# The commutator form of the B matrix in second-order F12 theory

## 1. Definitions, premises and statement

Second-order F12 theory describes the correlation of an electron pair by functions that contain the electron–electron distance $r_{12}$ explicitly. The pair energy involves an energy matrix $B$ and an overlap matrix $X$, both defined below.

### Conventions

Hartree atomic units are used, with lengths in bohr and energies in hartree. The reference state is a closed-shell determinant of real orthonormal orbitals, and $i,j,k,l,m,n$ label occupied orbitals. A pair ket is the plain product $|kl\rangle=\phi_k(\mathbf r_1)\phi_l(\mathbf r_2)$, without antisymmetrisation. A subscript 1 or 2 on an operator names the electron on which it acts. The commutator of two operators is $[Y,Z]=YZ-ZY$.

The Fock operator is the self-adjoint mean-field Hamiltonian of one electron:

$$F=T+U-K .$$

Here $T=-\tfrac12\nabla^2$ is the kinetic energy, and $U$ multiplies by the potential of the nuclei and the mean electron charge. The exchange operator $K$ is an integral operator with a real symmetric kernel $K(\mathbf r,\mathbf r')$. For a pair we write $F_{12}=F_1+F_2$, and likewise $T_{12}$, $U_{12}$ and $K_{12}$. Sums of orbital energies are written $e_{kl}=e_k+e_l$.

The correlation factor $f(r_{12})$ acts by multiplication, and a prime on $f$ means $d/dr_{12}$. The linear (R12) factor and the Slater (F12) factor are

$$f=r_{12}\qquad\text{and}\qquad f=-\frac1\gamma\,e^{-\gamma r_{12}},\quad\gamma>0 .$$

Both are normalised to unit slope at $r_{12}=0$. This slope puts a kink, the electron–electron cusp, into a smooth product of orbitals.

Let $O$ project onto the occupied orbitals. Let $P$ project onto a finite, possibly empty, set of unoccupied orbitals. The pair projector is

$$Q=(1-O_1)(1-O_2)-P_1P_2 . \tag{1}$$

It is Hermitian and obeys $Q^2=Q$. It removes every product that contains an occupied orbital and every product of two orbitals from the set $P$.

### The matrices B and X

For two electrons of opposite spin in orbitals $i$ and $j$, take the correlation function $|u\rangle=\sum_{kl}c_{kl}\,Qf|kl\rangle$ with real amplitudes $c_{kl}$. Its second-order energy is the stationary value of the Hylleraas functional

$$J=\langle u|F_{12}-e_{ij}|u\rangle+2\langle u|r_{12}^{-1}|ij\rangle . \tag{2}$$

The first term is a quadratic form in the amplitudes. Its matrix is $B-e_{ij}X$, where

$$B_{kl,mn}=\langle kl|fQF_{12}Qf|mn\rangle,\qquad X_{kl,mn}=\langle kl|fQf|mn\rangle . \tag{3}$$

### Premises

1. The occupied orbitals are eigenfunctions of the Fock operator on the whole one-electron space: $F|k\rangle=e_k|k\rangle$. Hence $F_{12}|kl\rangle=e_{kl}|kl\rangle$.
2. The projector commutes with the pair Fock operator: $[Q,F_{12}]=0$. By (1), this holds if $F$ commutes with $O$ and with $P$, which are the generalised and the extended Brillouin conditions.
3. The factor $f$ is real, with bounded $f'$ and $f''$. The orbitals and their derivatives up to second order are square-integrable, and remain so when multiplied by any positive power of the distance from the origin.

### Statement

Under these premises,

$$B_{kl,mn}-e_{ij}X_{kl,mn}=C_{kl,mn}+\tfrac12\,(e_{kl}+e_{mn}-2e_{ij})\,X_{kl,mn}, \tag{4}$$

with the commutator matrix

$$C_{kl,mn}=\tfrac12\langle kl|\,fQ[F_{12},f]+[f,F_{12}]Qf\,|mn\rangle . \tag{5}$$

Replacing $Q$ by 1 and $F_{12}$ by $T_{12}$ in (5) gives the unprojected kinetic part. Its operator is a plain multiplication:

$$\tfrac12[f,[T_{12},f]]=(f')^2 . \tag{6}$$

This equals 1 for the linear factor and $e^{-2\gamma r_{12}}$ for the Slater factor. For $kl=mn=ij$ the overlap drops out of the right side of (4):

$$B_{ij,ij}-e_{ij}X_{ij,ij}=C_{ij,ij} . \tag{7}$$

## 2. First derivation: operator algebra in position space

This route moves $F_{12}$ through the operator product until it reaches an orbital pair, where it becomes a number.

**Step 1. Remove one projector.** Premise 2 and $Q^2=Q$ give

$$QF_{12}Q=QF_{12}=F_{12}Q .$$

The operator in $B$ can therefore be written as $fQF_{12}f$ or as $fF_{12}Qf$.

**Step 2. Move the Fock operator to the right.** Insert $F_{12}f=[F_{12},f]+fF_{12}$ into the first form. In the second term $F_{12}$ now acts on $|mn\rangle$, so Premise 1 gives

$$B_{kl,mn}=\langle kl|fQ[F_{12},f]|mn\rangle+e_{mn}X_{kl,mn} . \tag{8}$$

**Step 3. Move it to the left.** Insert $fF_{12}=[f,F_{12}]+F_{12}f$ into the second form. Now $F_{12}$ acts on $\langle kl|$, and

$$B_{kl,mn}=\langle kl|[f,F_{12}]Qf|mn\rangle+e_{kl}X_{kl,mn} . \tag{9}$$

**Step 4. Average.** Half the sum of (8) and (9), minus $e_{ij}X_{kl,mn}$, is equation (4). The two operators in (5) are adjoints of each other, so $C$ is a symmetric matrix. For $kl=mn=ij$ the coefficient of $X$ is $\tfrac12(e_{ij}+e_{ij}-2e_{ij})=0$, which proves (7).

**Step 5. Separate the unprojected part.** Write $Q=1-\Pi$, where $\Pi$ projects onto the products that $Q$ removes. Since $[f,F_{12}]=-[F_{12},f]$, the part of (5) that comes from the 1 is

$$\tfrac12\big(f[F_{12},f]-[F_{12},f]f\big)=\tfrac12[f,[F_{12},f]] .$$

This double commutator is linear in $F_{12}$, so its three parts can be treated separately. The potential $U_{12}$ contributes zero, because two multiplications commute.

**Step 6. Evaluate the kinetic part.** For a pair function $\psi$, the product rule gives

$$[T_{12},f]\psi=-\sum_{s=1,2}\Big(\tfrac12(\nabla_s^2f)\,\psi+\nabla_sf\cdot\nabla_s\psi\Big).$$

Let $\hat{\mathbf r}=(\mathbf r_1-\mathbf r_2)/r_{12}$. Then $\nabla_1f=f'\hat{\mathbf r}$ and $\nabla_2f=-f'\hat{\mathbf r}$, and both Laplacians equal $f''+2f'/r_{12}$. No delta function arises at $r_{12}=0$, because the flux $4\pi r_{12}^2f'$ through a small sphere vanishes with its radius. Therefore

$$[T_{12},f]=-f''-\frac{2f'}{r_{12}}-f'\,\hat{\mathbf r}\cdot(\nabla_1-\nabla_2). \tag{10}$$

By Hardy's inequality and Premise 3, the $1/r_{12}$ term turns $|mn\rangle$ into a square-integrable function.

The first two terms of (10) are multiplications and drop out of a second commutator with $f$. For the third, use $[f,\nabla_s]=-\nabla_sf$:

$$[f,[T_{12},f]]=f'\,\hat{\mathbf r}\cdot(\nabla_1f-\nabla_2f)=2(f')^2 .$$

This proves (6). The linear factor has $f'=1$. The Slater factor has $f'=e^{-\gamma r_{12}}$ and thus $(f')^2=e^{-2\gamma r_{12}}$. Without the prefactor $-1/\gamma$, the same formula would give $\gamma^2e^{-2\gamma r_{12}}$.

**Step 7. Evaluate the exchange part.** The operator $K_1$ moves electron 1 from $\mathbf r_1'$ to $\mathbf r_1$ and so changes the argument of $f$. With $r_{1'2}=|\mathbf r_1'-\mathbf r_2|$, the commutator $[K_1,f]$ has the kernel $K(\mathbf r_1,\mathbf r_1')\,[f(r_{1'2})-f(r_{12})]$. The second commutator multiplies this by $f(r_{12})-f(r_{1'2})$. The operator $M=-\tfrac12[f,[K_{12},f]]$ therefore consists of the kernel

$$\tfrac12K(\mathbf r_1,\mathbf r_1')\,\big[f(r_{12})-f(r_{1'2})\big]^2 \tag{11}$$

and its counterpart for electron 2. Collecting the parts gives

$$C_{kl,mn}=\langle kl|(f')^2+M|mn\rangle-\tfrac12\langle kl|f\Pi[F_{12},f]+[f,F_{12}]\Pi f|mn\rangle . \tag{12}$$

## 3. Second derivation: sum over states and momentum transfer

This route writes $B$ and $X$ as sums over pair states, so that the Fock operator is replaced by numbers from the start. The kinetic part then follows from the energy balance of plane waves.

**Step 1. Choose a common eigenbasis.** By Premise 2 and the spectral theorem, $F_{12}$ and $Q$ have a complete set of common eigenstates:

$$F_{12}|\mu\rangle=E_\mu|\mu\rangle,\qquad Q|\mu\rangle=\theta_\mu|\mu\rangle,\qquad\sum_\mu|\mu\rangle\langle\mu|=1 .$$

The sum includes an integral over any continuous spectrum. Because $Q$ is a projector, $\theta_\mu$ is 1 for a state that is kept and 0 for a state that is removed.

**Step 2. Write both matrices as moments.** Define the weight

$$W_\mu=\langle kl|f|\mu\rangle\langle\mu|f|mn\rangle .$$

Inserting the complete set into (3) gives

$$X_{kl,mn}=\sum_\mu\theta_\mu W_\mu,\qquad B_{kl,mn}=\sum_\mu\theta_\mu E_\mu W_\mu . \tag{13}$$

Thus $X$ is the total weight of the kept states, and $B-e_{ij}X$ is their first energy moment about the point $e_{ij}$.

**Step 3. Shift the origin of the moment.** Let $\bar e=\tfrac12(e_{kl}+e_{mn})$. Since $E_\mu-e_{ij}=(E_\mu-\bar e)+(\bar e-e_{ij})$,

$$B_{kl,mn}-e_{ij}X_{kl,mn}=\sum_\mu\theta_\mu(E_\mu-\bar e)W_\mu+(\bar e-e_{ij})X_{kl,mn} . \tag{14}$$

The last term is the overlap term of (4). For $kl=mn=ij$ the two origins coincide, and this term vanishes.

**Step 4. Identify the remaining sum.** By Premise 1, $|kl\rangle$ and $|mn\rangle$ are themselves eigenstates of $F_{12}$. Between two eigenstates, an energy difference times a matrix element of $f$ is a matrix element of a commutator:

$$(E_\mu-e_{mn})\langle\mu|f|mn\rangle=\langle\mu|[F_{12},f]|mn\rangle,$$

$$(E_\mu-e_{kl})\langle kl|f|\mu\rangle=\langle kl|[f,F_{12}]|\mu\rangle .$$

The difference $E_\mu-\bar e$ is the mean of the two differences on the left. With $\sum_\mu\theta_\mu|\mu\rangle\langle\mu|=Q$, the sum in (14) is therefore $C_{kl,mn}$. This proves (4) and (7).

**Step 5. Close the unprojected sum.** Set every $\theta_\mu$ to 1. Completeness gives $\sum_\mu E_\mu W_\mu=\langle kl|fF_{12}f|mn\rangle$ and $\sum_\mu W_\mu=\langle kl|f^2|mn\rangle$. By Premise 1, the energies in $\bar e$ can be written as $F_{12}$ acting on the bra and on the ket. The result is the sum rule

$$\sum_\mu(E_\mu-\bar e)W_\mu=\langle kl|D[F_{12}]|mn\rangle,\qquad D[A]=fAf-\tfrac12\big(f^2A+Af^2\big). \tag{15}$$

Written out, $\tfrac12[f,[A,f]]$ consists of the same three terms as $D[A]$.

Let $z$ stand for both electron positions. If $A$ has the kernel $A(z,z')$, then $D[A]$ has the kernel

$$-\tfrac12A(z,z')\,[f(z)-f(z')]^2 .$$

For $U_{12}$ the kernel is a delta function at $z=z'$, so the result is zero. For $-K_1$ the result is (11).

**Step 6. Resolve the factor into momentum transfers.** Write

$$f(r_{12})=\int\frac{d^3q}{(2\pi)^3}\,\tilde f(q)\,e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)},$$

and take $\tilde f$ integrable and $q\tilde f$ square-integrable. Each Fourier component adds momentum $\mathbf q$ to electron 1 and takes it from electron 2. After this transfer, a plane-wave pair with initial momenta $\mathbf p_1$ and $\mathbf p_2$ has the kinetic energy

$$\tau(\mathbf q)=\tfrac12|\mathbf p_1+\mathbf q|^2+\tfrac12|\mathbf p_2-\mathbf q|^2=\tau(0)+\mathbf q\cdot(\mathbf p_1-\mathbf p_2)+q^2 .$$

Each term of $D[T_{12}]$ contains $f$ twice and hence two transfers, $\mathbf q$ and $\mathbf q'$. The three terms differ in when the kinetic energy is read:

- In $f^2T_{12}$ it is read before both transfers, giving $\tau(0)$.
- In $T_{12}f^2$ it is read after both, giving $\tau(\mathbf q+\mathbf q')$.
- In $fT_{12}f$ it is read between them. The rest of the integrand is symmetric in the two transfers, so this gives $\tfrac12[\tau(\mathbf q)+\tau(\mathbf q')]$.

The combined weight is

$$\tfrac12\big[\tau(\mathbf q)+\tau(\mathbf q')-\tau(0)-\tau(\mathbf q+\mathbf q')\big]=-\mathbf q\cdot\mathbf q' . \tag{16}$$

The initial momenta have cancelled, so $D[T_{12}]$ multiplies every plane wave by the same function of position. Since $-\mathbf q\cdot\mathbf q'=(i\mathbf q)\cdot(i\mathbf q')$, the double integral factorises into the scalar product of a vector with itself:

$$D[T_{12}]=\left(\int\frac{d^3q}{(2\pi)^3}\,i\mathbf q\,\tilde f(q)\,e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}\right)^2=|\nabla_1f|^2=(f')^2 .$$

This proves (6) for factors with such a transform.

**Step 7. Insert the two factors.** The Slater factor has $\tilde f=-8\pi/(q^2+\gamma^2)^2$. This meets both conditions of Step 6, so $D[T_{12}]=e^{-2\gamma r_{12}}$.

The linear factor is reached by a limit. Adding a constant to $f$ leaves $D[A]$ unchanged, so the Slater result also holds for $(1-e^{-\gamma r_{12}})/\gamma$. This function lies between 0 and $r_{12}$, its slope lies between 0 and 1, and it tends to $r_{12}$ as $\gamma\to0$. Premise 3 and dominated convergence allow the limit inside the matrix elements, which gives $D[T_{12}]=1$.

## 4. What each route assumes

| Ingredient | First route | Second route |
|---|---|---|
| Premise 1 | Turns $F_{12}$ into a number at the bra and the ket | Turns energy differences into commutators |
| Premise 2 | Removes one of the two projectors | Supplies the common eigenbasis |
| Complete set of pair states | Not used | Used, with any continuum |
| Kinetic step | Uses $f'$, $f''$ and the zero flux at the cusp | Uses the Fourier transform of $f$ |
| Form of $T$ | Second-order differential operator | Quadratic function of momentum |
| Linear factor | Treated directly | Treated as the limit $\gamma\to0$ |

In both routes, (4) follows without reference to the form of $f$ or to the parts of $F$. Conversely, the operator identity (6) needs neither Premise 1 nor Premise 2. Both routes keep the exchange term (11).

### Where X drops out

The overlap term in (4) vanishes whenever $e_{kl}+e_{mn}=2e_{ij}$. Since $e_{ji}=e_{ij}$, this covers all four elements in which $kl$ and $mn$ are each $ij$ or $ji$. If the amplitudes are restricted to $c_{ij}$ and $c_{ji}$, the functional (2) can thus be evaluated without $X$. A diagonal element that belongs to another pair, $kl=mn$ with $e_{kl}\ne e_{ij}$, keeps the term $(e_{kl}-e_{ij})X_{kl,kl}$.

### A bound from the second route

For $kl=mn=ij$ the weights $W_\mu$ are squared moduli and cannot be negative. If every kept state has $E_\mu-e_{ij}\ge\Delta$, then (13) and (7) give

$$C_{ij,ij}\ge\Delta\,X_{ij,ij} . \tag{17}$$

### The remainder from the first route

The first route can be carried through without Premises 1 and 2. Set $e_k=\langle k|F|k\rangle$ and define the residual $|\rho_{mn}\rangle=(F_{12}-e_{mn})|mn\rangle$. Step 1 is replaced by an identity that follows from $Q^2=Q$:

$$QF_{12}Q=\tfrac12(QF_{12}+F_{12}Q)-\tfrac12[Q,[Q,F_{12}]] .$$

Steps 2 and 3 each leave a residual behind. The right side of (4) then gains the term

$$R_{kl,mn}=\tfrac12\langle kl|fQf|\rho_{mn}\rangle+\tfrac12\langle\rho_{kl}|fQf|mn\rangle-\tfrac12\langle kl|f[Q,[Q,F_{12}]]f|mn\rangle . \tag{18}$$

Premise 1 removes the first two terms, and Premise 2 removes the third.

As an application, let two equivalent localised lone-pair orbitals $a$ and $b$ obey

$$F|a\rangle=e_a|a\rangle+t|b\rangle,\qquad F|b\rangle=e_a|b\rangle+t|a\rangle,$$

with Premise 2 intact. The residual is $|\rho_{aa}\rangle=t(|ab\rangle+|ba\rangle)$. Both $f$ and $Q$ are symmetric in the two electrons, so $X_{aa,ab}=X_{aa,ba}$, and (18) gives

$$B_{aa,aa}-2e_aX_{aa,aa}=C_{aa,aa}+2t\,X_{aa,ab} .$$

The coupling $t$ thus brings an overlap element back into the diagonal. The combinations $(|a\rangle\pm|b\rangle)/\sqrt2$ are eigenfunctions with energies $e_a\pm t$, and (7) holds for them.

## 5. Both routes applied to a model lone pair

An oxygen lone pair of the process gas H₂O is represented here by two electrons of opposite spin in the lowest orbital of a harmonic well. All numbers below belong to this model. Its mean field is local, with $K=0$:

$$F=-\tfrac12\nabla^2+\tfrac12\omega^2r^2+U_0,\qquad\phi_i=(\omega/\pi)^{3/4}e^{-\omega r^2/2},\qquad e_i=U_0+\tfrac32\omega .$$

We take an assumed level spacing $\omega$ of 0.8 hartree, an assumed orbital energy $e_i$ of −0.5 hartree and an assumed Slater exponent $\gamma$ of 1.2 per bohr. With $O=|i\rangle\langle i|$ and $P=0$, all three premises hold. The indices $ii,ii$ are dropped, and $\langle\cdots\rangle$ denotes an average in the state $|ii\rangle$.

### First route

The removed space has the projector $\Pi=O_1+O_2-O_1O_2$. The projector $O_2$ averages the factor over electron 2, so $O_2f|ii\rangle=g(r_1)|ii\rangle$. After the angular integration,

$$g(r)=\frac1r\sqrt{\frac\omega\pi}\int_0^\infty s\,f(s)\Big[e^{-\omega(r-s)^2}-e^{-\omega(r+s)^2}\Big]ds .$$

For the linear factor this is

$$g=\Big(r+\frac1{2\omega r}\Big)\operatorname{erf}(\sqrt\omega\,r)+\frac{e^{-\omega r^2}}{\sqrt{\pi\omega}} .$$

For the Slater factor, with $\beta=\gamma/(2\omega)$, it is

$$g=-\frac{e^{\omega\beta^2}}{2\gamma r}\sum_{\sigma=\pm1}(r+\sigma\beta)\,e^{\sigma\gamma r}\operatorname{erfc}\big[\sqrt\omega\,(\beta+\sigma r)\big] .$$

Because $O_2$ commutes with $F_{12}$, the amount it subtracts in (12) is

$$\langle g\,(F_{12}-e_{ii})\,g\rangle=\tfrac12\langle[g,[T_1,g]]\rangle=\tfrac12\langle(g')^2\rangle,$$

where $g'=dg/dr$. The factor $\tfrac12$ remains because $g$ depends on one electron. The projector $O_1$ subtracts the same amount. The product $O_1O_2$ contributes zero, since it projects onto $|ii\rangle$, which $F_{12}-e_{ii}$ annihilates. Hence

$$C=\langle(f')^2\rangle-\langle(g')^2\rangle,\qquad X=\langle f^2\rangle-2\langle g^2\rangle+\langle f\rangle^2 . \tag{19}$$

The distance $r_{12}$ has a probability density proportional to $r_{12}^2e^{-\omega r_{12}^2/2}$. With $y=\gamma\sqrt{2/\omega}$, the Slater factor therefore gives

$$\langle(f')^2\rangle=(1+2y^2)\,e^{y^2}\operatorname{erfc}y-\frac{2y}{\sqrt\pi} .$$

### Second route

In the coordinates $(\mathbf r_1\pm\mathbf r_2)/\sqrt2$, the operator $F_{12}$ separates into two oscillators of frequency $\omega$. The factor $f$ leaves the centre of mass in its ground state and excites spherical states of the relative motion. These have energies $2\nu\omega$ above $e_{ii}$, with $\nu=0,1,2,\dots$ In terms of $x=\omega r_{12}^2/2$ and the Laguerre polynomials $L_\nu^{1/2}$, their amplitudes in $f|ii\rangle$ are

$$a_\nu=\sqrt{\frac{\nu!}{\Gamma(3/2)\,\Gamma(\nu+3/2)}}\int_0^\infty x^{1/2}e^{-x}L_\nu^{1/2}(x)\,f\big(\sqrt{2x/\omega}\big)\,dx .$$

Let $\mathbf b_1^\dagger$ and $\mathbf b_2^\dagger$ be the vectors of raising operators of the two electrons. State $\nu$ is created by $(\mathbf d^\dagger\cdot\mathbf d^\dagger)^\nu$, where $\mathbf d^\dagger=(\mathbf b_1^\dagger-\mathbf b_2^\dagger)/\sqrt2$. The part that leaves electron 2 unexcited is $2^{-\nu}(\mathbf b_1^\dagger\cdot\mathbf b_1^\dagger)^\nu$, which carries the fraction $4^{-\nu}$ of the squared norm. The same holds with the electrons interchanged.

For $\nu\ge1$ these two parts are orthogonal, so $Q$ keeps the fraction $1-2\cdot4^{-\nu}$. It removes $\nu=0$ altogether, and by Premise 2 it does not mix different energies. With $w_\nu=2\nu\omega\,a_\nu^2$, equations (14) and (15) become

$$C=\sum_{\nu\ge1}(1-2\cdot4^{-\nu})\,w_\nu,\qquad\sum_{\nu\ge1}w_\nu=\langle(f')^2\rangle . \tag{20}$$

For the linear factor, the Laguerre integral gives

$$w_\nu=\frac{2}{\pi^{3/2}}\,\frac{\Gamma(\nu-\frac12)^2}{\Gamma(\nu)\,\Gamma(\nu+\frac32)},\qquad\sum_{\nu\ge1}w_\nu\xi^\nu=\frac{8\xi}{3\pi}\,{}_2F_1\big(\tfrac12,\tfrac12;\tfrac52;\xi\big).$$

At $\xi=1$, Gauss's theorem for the hypergeometric function ${}_2F_1$ makes the sum equal to 1, as (6) requires. At $\xi=\tfrac14$, twice the sum is $2\sqrt3/\pi-\tfrac23$. The linear factor therefore has $C=\tfrac53-2\sqrt3/\pi$ for every $\omega$.

### Numerical comparison

In the table, $X$ is in bohr² and all other entries are in hartree bohr².

| Quantity | Linear factor | Slater factor |
|---|---|---|
| Unprojected part $\langle(f')^2\rangle$ | 1 | 0.04693 |
| Projector part, first route: $\langle(g')^2\rangle$ | 0.4360 | 0.007113 |
| Projector part, second route: $2\sum_{\nu=1}^{8}4^{-\nu}w_\nu$ | 0.4360 | 0.007113 |
| $C$ from (19) | 0.5640 | 0.03982 |
| $X$ from (19) | 0.2981 | 0.009192 |
| $B=C+2e_iX$ | 0.2659 | 0.03062 |

The two routes give the same projector part. Every kept state has both electrons excited, so (17) applies with $\Delta=2\omega$, or 1.6 hartree. The ratio $C/X$ exceeds this bound, at 1.89 hartree for the linear factor and 4.33 hartree for the Slater factor. A change of $U_0$ by $\delta$ changes $B$ by $2\delta X$ and leaves $C$ unchanged, because a constant drops out of the commutators in (5).

### Convergence with a finite set of states

Suppose that the states up to $\nu=N$ are available, and take the linear factor. Truncating the first sum in (20) gives the direct estimate. Using (6) for the unprojected part and truncating the projector part gives the commutator estimate, $1-2\sum_{\nu=1}^N4^{-\nu}w_\nu$. The table lists each estimate minus $C$, in hartree bohr².

| $N$ | Error of the direct estimate | Error of the commutator estimate |
|---|---|---|
| 1 | −0.140 | 0.0116 |
| 2 | −0.0653 | 9.68 × 10⁻⁴ |
| 4 | −0.0264 | 1.63 × 10⁻⁵ |
| 8 | −0.00992 | 1.46 × 10⁻⁸ |

By Stirling's formula, $w_\nu$ approaches $2\pi^{-3/2}\nu^{-5/2}$ at large $\nu$. The direct estimate therefore falls short by $\tfrac43(\pi N)^{-3/2}$ asymptotically. The $w_\nu$ are positive and sum to 1, so the error of the commutator estimate is below $2\cdot4^{-(N+1)}$. In this model, the commutator form replaces a power-law error in $N$ by one that falls at least geometrically.

The plot below shows the magnitudes of both errors against $N$ on a logarithmic scale, for the linear factor, where they do not depend on $\omega$. The error of the direct estimate approaches its power-law asymptote from below and is still 0.00992 hartree bohr² at $N=8$. The error of the commutator estimate stays under its geometric bound and falls to 1.46 × 10⁻⁸ hartree bohr² with the same states.

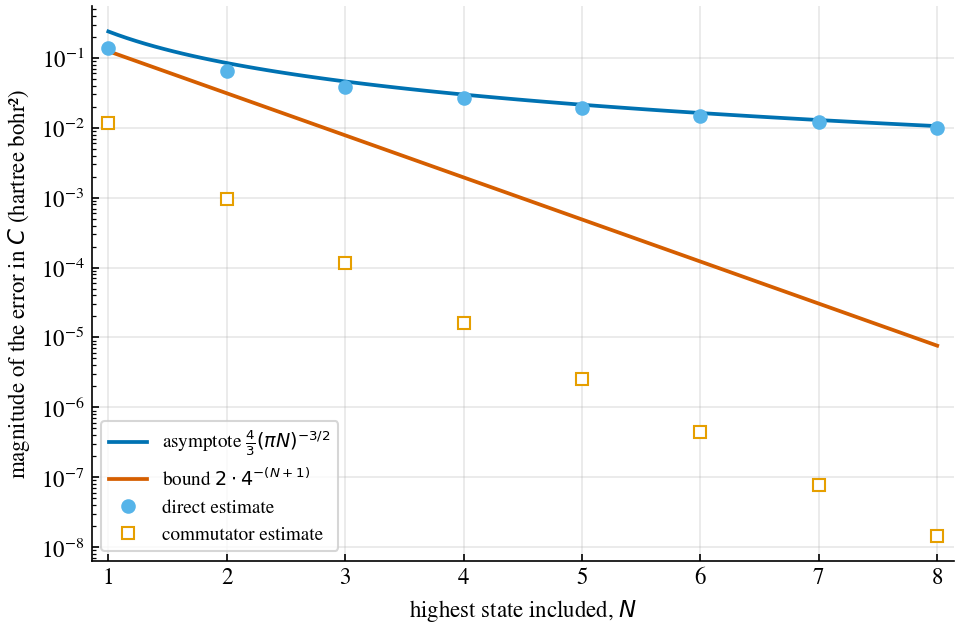

